# Gas depletion in a high-power pulse: the steady-state assumption

## Where the assumption enters

An ionisation region of volume $V$ above a titanium target exchanges argon through an area $A$ with a reservoir of density $n_0$. The premises are:

- The argon density $n$ and the prescribed electron density $n_e(t)$ are uniform in the region.
- Argon of atomic mass $m$ is Maxwellian at one fixed temperature $T$ on both sides. Its mean speed is $v=\sqrt{8k_BT/(\pi m)}$, so the one-way flux is density times $v/4$. Collisions with sputtered titanium are left out.
- Ionisations occur at the rate $kn_en$ per volume, with constant $k$. A constant fraction $q$ of them removes an atom; the other ions return at once as neutrals.

The atom balance is

$$V\dot n=\frac{vA}{4}(n_0-n)-qkn_enV .$$

With $x=n/n_0$, the plasma-free refill time $\tau_0=V/(vA/4)$ and the depletion parameter $D=qkn_e\tau_0$, it becomes

$$\tau_0\dot x=1-(1+D)x .$$

The steady-state assumption sets $\dot x=0$, so that refill balances loss:

$$x_0=\frac{1}{1+D}=\frac{1}{1+4qkn_eV/(vA)} .$$

## The first correction

Keep $\dot x$ and expand $x=x_0+x_1+x_2+\dots$, each term carrying one more time derivative than the last. Matching orders gives $(1+D)x_{j+1}=-\tau_0\dot x_j$, hence

$$x_1=\frac{\tau_0\dot D}{(1+D)^3},\qquad \varepsilon\equiv\frac{x_1}{x_0}=\frac{\tau_0\dot D}{(1+D)^2}.$$

To this order $x(t)=x_0(t-\tau)$: the gas follows its steady value with a delay $\tau=\tau_0/(1+D)$.

Take $n_e$ proportional to a discharge current that rises linearly to its peak at time $t_p$, so that $D=D_pt/t_p$. The recursion then gives $x_2/x_0=3\varepsilon^2$, and at the peak

$$\varepsilon=\frac{\tau_0}{t_p}\,\frac{D_p}{(1+D_p)^2}.$$

## The full solution for the ramp

Let the pulse start from undepleted gas, $x(0)=1$. The excess $u=x-x_0$ obeys $\tau_0\dot u+(1+D)u=-\tau_0\dot x_0$ with $u(0)=0$. The integrating factor $e^{G}$ gives

$$u(t)=\int_0^t\frac{D_p/t_p}{[1+D(s)]^2}\,e^{G(s)-G(t)}\,ds,\qquad G(t)=\frac{t}{\tau_0}\left(1+\frac{D_pt}{2t_p}\right).$$

The integrand is positive, so the steady formula overstates depletion throughout the rise. The expansion ignores the initial condition, and that mismatch decays as $e^{-G}$. Using $\varepsilon$ for the full relative correction $\delta=u/x_0$ therefore requires both $\varepsilon\ll1$ and $G\gg1$.

## Size at peak current

Take argon with $m=$ 39.95 amu at 300 K. Assume the model parameters $V/A=$ 5 mm, $q=$ 0.5, $k=$ 4 × 10⁻¹⁵ m³/s and a peak electron density of 4 × 10¹⁹ m⁻³. The following results belong to this model.

The mean speed is 399 m/s, giving $\tau_0=$ 50.2 µs and $D_p=$ 4.01. At the peak, the steady value is $x_0=$ 0.199 and the delay is 10.0 µs.

| Rise time $t_p$ (µs) | $G(t_p)$ | First correction $\varepsilon$ (%) | Next term $3\varepsilon^2$ (%) | Full correction $\delta$ (%) |
|---|---|---|---|---|
| 50 | 3.00 | 16.0 | 7.7 | 44.8 |
| 100 | 5.99 | 8.0 | 1.9 | 12.3 |
| 400 | 24.0 | 2.0 | 0.1 | 2.1 |

For the slowest rise, $\varepsilon$ matches $\delta$ to within a tenth of its value. For the fastest, it supplies less than half of $\delta$.

The first correction $\varepsilon$ approaches the full correction $\delta$ for slow rises but falls well below it for fast ones, where adding $3\varepsilon^2$ closes only part of the gap. The curves show these relative corrections to $x_0$ at peak current against the rise time $t_p$, with $\tau_0=$ 50.2 µs and $D_p=$ 4.01 held fixed; the points mark the tabulated values of $\delta$.

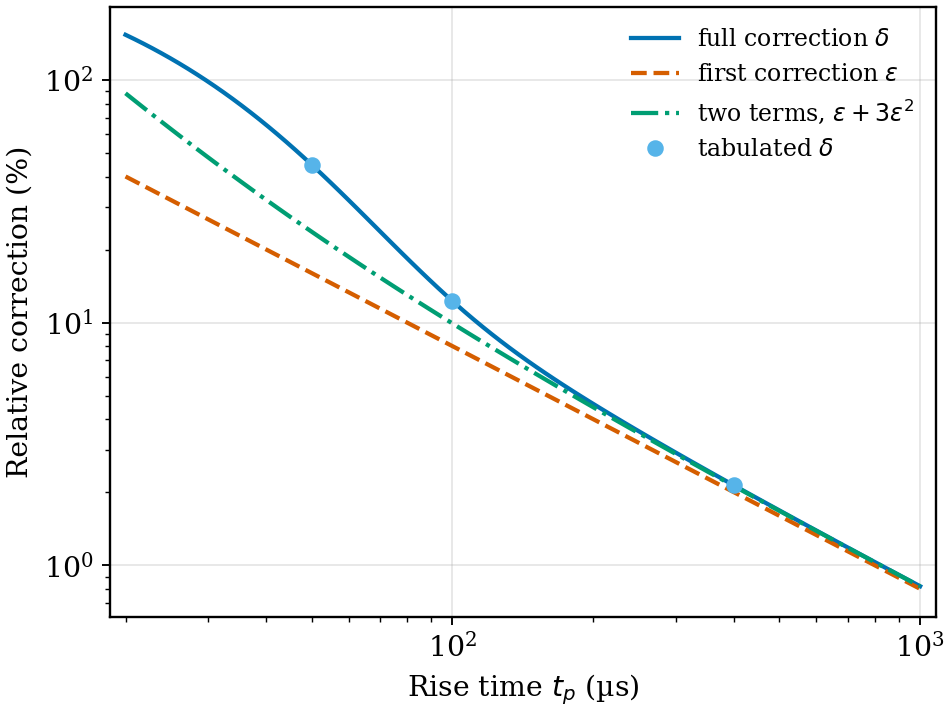

For the 100 µs rise, the first correction lifts $n/n_0$ from 0.199 to 0.215, and the full solution gives 0.224. Since the ionisation rate is proportional to $n$ at prescribed $n_e$, it too exceeds its steady-state value at peak current, by 12.3%.